# Shell numbers and radii of two model clusters from their level spacings

## Problem

Two model clusters carry the valence electron counts of $\mathrm{Si_4^{4-}}$ and $\mathrm{Ge_9^{4-}}$. Four electrons per atom and four for the charge give 20 and 40 electrons. Each cluster has a σ and a π subsystem. Each subsystem is a set of non-interacting electrons confined to a sphere of its own radius $R$, on which the potential energy has a constant value $V$. The mass $m$ has the assumed value $m/m_e$ = 1, where $m_e$ is the free-electron mass. In each subsystem the shells up to an unknown angular momentum quantum number $N$ are full and the others are empty.

The table lists the energy $e_0$ of the highest filled shell and the energies $e_1$, $e_2$ of the next two shells, as an orbital calculation would report them. The values were made for this exercise and rounded to 0.01 eV. Their errors are independent, with zero mean and standard deviation $u$ = 0.02 eV, rounding included. The two subsystems of a cluster share one energy zero. All results describe the model clusters.

| Subsystem | $e_0$ (eV) | $e_1$ (eV) | $e_2$ (eV) |
|---|---|---|---|
| Si₄ σ | 0.79 | 10.98 | 24.50 |
| Si₄ π | 2.01 | 3.89 | 7.72 |
| Ge₉ σ | 1.11 | 7.38 | 15.27 |
| Ge₉ π | 1.99 | 4.27 | 7.63 |

1. Derive the electron count, density and gap of a closed-shell subsystem.
2. Infer $N$ for each subsystem, with its uncertainty, and check the electron totals.
3. Infer $R$ and $V$ with their uncertainties, and test the fit.
4. Find the gaps and the effect of systematic errors.
5. Predict the charge, spin and spin density when the highest filled shell of each cluster is half emptied.

## Solution

### 1. The forward model

The Hamiltonian is $\hat L^2/(2mR^2)+V$. Its eigenfunctions are the spherical harmonics $Y_{l\mu}$, with $\mu=-l,\dots,l$, and its levels are

$$E_l=V+B\,l(l+1),\qquad B=\frac{\hbar^2}{2mR^2}.$$

With spin, shell $l$ holds $2(2l+1)$ electrons. Filling $l=0,\dots,N$ takes

$$Z=\sum_{l=0}^{N}2(2l+1)=2(N+1)^2$$

electrons, which is Hirsch's rule. Unsöld's theorem, $\sum_\mu|Y_{l\mu}|^2=(2l+1)/(4\pi)$, makes the number of electrons per unit area uniform:

$$\rho=\frac{2}{R^2}\sum_{l=0}^{N}\frac{2l+1}{4\pi}=\frac{(N+1)^2}{2\pi R^2}.$$

The gap of the subsystem is

$$\Delta=E_{N+1}-E_N=2B(N+1)=\frac{\hbar^2(N+1)}{mR^2}.$$

One gap fixes the combination $(N+1)/R^2$, so a third level is needed to separate $N$ from $R$.

### 2. Shell numbers

Write $n=N+1$. For error-free data the first and second differences are

$$g=e_1-e_0=2Bn,\qquad D=e_2-2e_1+e_0=2B.$$

The ratio $\nu=g/D$ therefore estimates $n$ independently of $V$ and $R$.

Because $g$ and $D$ share data, the errors must be propagated from the $e_k$. To first order,

$$\delta\nu=\frac{\delta g-\nu\,\delta D}{D}=\frac{-(\nu+1)\,\delta e_0+(2\nu+1)\,\delta e_1-\nu\,\delta e_2}{D}.$$

The squares of the three coefficients in the numerator add to $2Q(\nu)$, where $Q(\nu)=3\nu^2+3\nu+1$. The standard deviation of $\nu$ is then

$$u_\nu=\frac{u\sqrt{2Q(\nu)}}{D}.$$

Here and below, ± denotes one standard deviation. Taking $n$ as the integer nearest to $\nu$ gives:

| Subsystem | $g$ (eV) | $D$ (eV) | $\nu$ | $N$ | $Z$ |
|---|---|---|---|---|---|
| Si₄ σ | 10.19 | 3.33 | 3.06 ± 0.05 | 2 | 18 |
| Si₄ π | 1.88 | 1.95 | 0.96 ± 0.04 | 0 | 2 |
| Ge₉ σ | 6.27 | 1.62 | 3.87 ± 0.13 | 3 | 32 |
| Ge₉ π | 2.28 | 1.08 | 2.11 ± 0.12 | 1 | 8 |

Each $\nu$ lies within two standard deviations of its integer. The σ and π counts add to **18 + 2 = 20** for $\mathrm{Si_4^{4-}}$ and **32 + 8 = 40** for $\mathrm{Ge_9^{4-}}$. These equal the valence totals, which did not enter the inference.

### 3. Radii and potentials

With $n$ fixed, the model $e_k=V+Bx_k$ is linear in its two unknowns, with

$$(x_0,x_1,x_2)=\big(n(n-1),\;n(n+1),\;(n+1)(n+2)\big).$$

The mean is $\bar x=n^2+n+\tfrac23$, and the deviations $d_k=x_k-\bar x$ are

$$(d_0,d_1,d_2)=\tfrac23\,(-3n-1,\;-1,\;3n+2),\qquad \sum_k d_k^2=\tfrac83\,Q,$$

where $Q=Q(n)$. Least squares gives $B=\sum_k d_ke_k/\sum_k d_k^2$, with variance $u^2/\sum_k d_k^2$:

$$B=\frac{(3n+2)e_2-e_1-(3n+1)e_0}{4Q},\qquad u_B=u\sqrt{\frac{3}{8Q}}.$$

Since $\sum_k d_k=0$, the mean energy $\bar e$ is uncorrelated with $B$. Hence

$$V=\bar e-B\bar x,\qquad u_V=\sqrt{\frac{u^2}{3}+\bar x^2u_B^2}.$$

The radius and its first-order uncertainty are

$$R=\frac{\hbar}{\sqrt{2mB}},\qquad \frac{u_R}{R}=\frac{u_B}{2B}.$$

Three data and two parameters leave one degree of freedom. The residual vector is orthogonal to $(1,1,1)$ and to $(x_0,x_1,x_2)$, so it lies along $(-n-1,\;2n+1,\;-n)$, whose squared length is $2Q$. Projecting the data on this direction gives the sum of squared residuals in units of $u^2$:

$$\chi^2=\frac{(g-nD)^2}{2Qu^2}.$$

Its expectation is 1 when the model and $n$ are correct.

| Subsystem | $B$ (eV) | $R$ (Å) | $V$ (eV) | $\chi^2$ |
|---|---|---|---|---|
| Si₄ σ | 1.6934 ± 0.0020 | 1.5000 ± 0.0009 | -9.36 ± 0.03 | 1.35 |
| Si₄ π | 0.9525 ± 0.0046 | 2.0000 ± 0.0049 | 2.00 ± 0.02 | 0.87 |
| Ge₉ σ | 0.7868 ± 0.0016 | 2.2006 ± 0.0022 | -8.34 ± 0.03 | 0.90 |
| Ge₉ π | 0.5637 ± 0.0028 | 2.5998 ± 0.0065 | 0.87 ± 0.02 | 0.95 |

All four values of $\chi^2$ are below 2. Replacing any $n$ by a neighbouring positive integer raises its $\chi^2$ to 31.1 or more, which rejects those assignments. In both clusters the π sphere is larger than the σ sphere.

The level energy $E_l=V+B\,l(l+1)$ is plotted against $l(l+1)$ with the fitted $B$ and $V$ of each subsystem, together with the data $e_k$ placed at $l=N+k$. With the inferred $N$, the three energies of each subsystem fall on a straight line of intercept $V$ and slope $B=\hbar^2/(2mR^2)$; their errors of 0.02 eV are too small to see on this scale. In each cluster the π line starts higher and rises more slowly than the σ line, and its smaller slope reflects the larger radius.

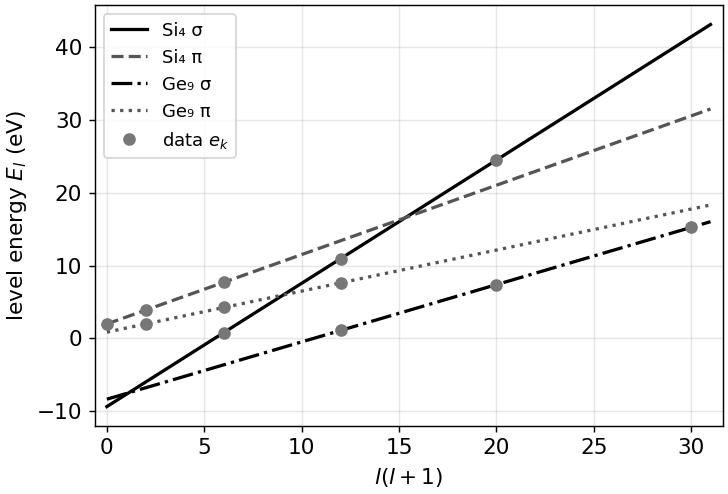

If $n$ were left as a continuous parameter, the estimate would be $B=D/2$, with standard deviation $u\sqrt{3/2}$. Fixing the integer thus reduces $u_B$ by the factor $2\sqrt Q$. For the Ge₉ σ subsystem this factor is 15.6, and the radius without the constraint would be 2.169 ± 0.033 Å.

### 4. Gaps and systematic errors

The fitted gap is $\Delta=2nB$. Since $Q>3n^2$, its uncertainty obeys

$$u_\Delta=2n\,u_B=u\sqrt{\frac{3n^2}{2Q}}<\frac{u}{\sqrt2}.$$

This is less than half the uncertainty $\sqrt2\,u$ of the direct difference $e_1-e_0$.

| Cluster | $\Delta_\sigma$ (eV) | $\Delta_\pi$ (eV) |
|---|---|---|
| Si₄ | 10.160 ± 0.012 | 1.905 ± 0.009 |
| Ge₉ | 6.294 ± 0.013 | 2.255 ± 0.011 |

In each cluster the data place both the highest filled and the lowest empty shell in the π subsystem, so the gap of the whole cluster is $\Delta_\pi$.

A common shift of all energies cancels in $g$, $D$ and $B$, and moves $V$ by the same amount. A common positive scale factor $\lambda$ leaves $\nu$ unchanged and turns $R$ into $R/\sqrt\lambda$. Replacing the assumed mass by $\lambda m$ has the same effect on $R$, because the levels depend on the product $mR^2$. The inferred electron counts are unaffected by all three changes, whereas the radii rest on the energy scale and the assumed mass.

### 5. Half-filled top shell

Hold $R$ and $V$ fixed and remove $2N+1$ electrons from shell $N$. The inner shells hold $2N^2$ electrons, so the subsystem retains

$$Z_{1/2}=2N^2+2N+1.$$

For non-interacting electrons all arrangements within the open shell are degenerate. Take Hund's first rule as an added premise to select the largest spin. One spin-up electron in each of the $2N+1$ orbitals gives the largest possible projection $M_S=N+\tfrac12$, and therefore

$$S=N+\tfrac12 .$$

In this state Unsöld's theorem applies to the open shell as well. The excess of spin-up electrons per unit area is uniform:

$$\rho_s=\frac{2N+1}{4\pi R^2},\qquad \frac{u_{\rho_s}}{\rho_s}=\frac{2u_R}{R}=\frac{u_B}{B}.$$

The electrons leave the π subsystem of each cluster, which gives:

| Cluster | Charge number | π electrons | $S$ | $\rho_s$ (nm⁻²) |
|---|---|---|---|---|
| Si₄ | -3 | 1 | 0.5 | 1.989 ± 0.010 |
| Ge₉ | -1 | 5 | 1.5 | 3.532 ± 0.018 |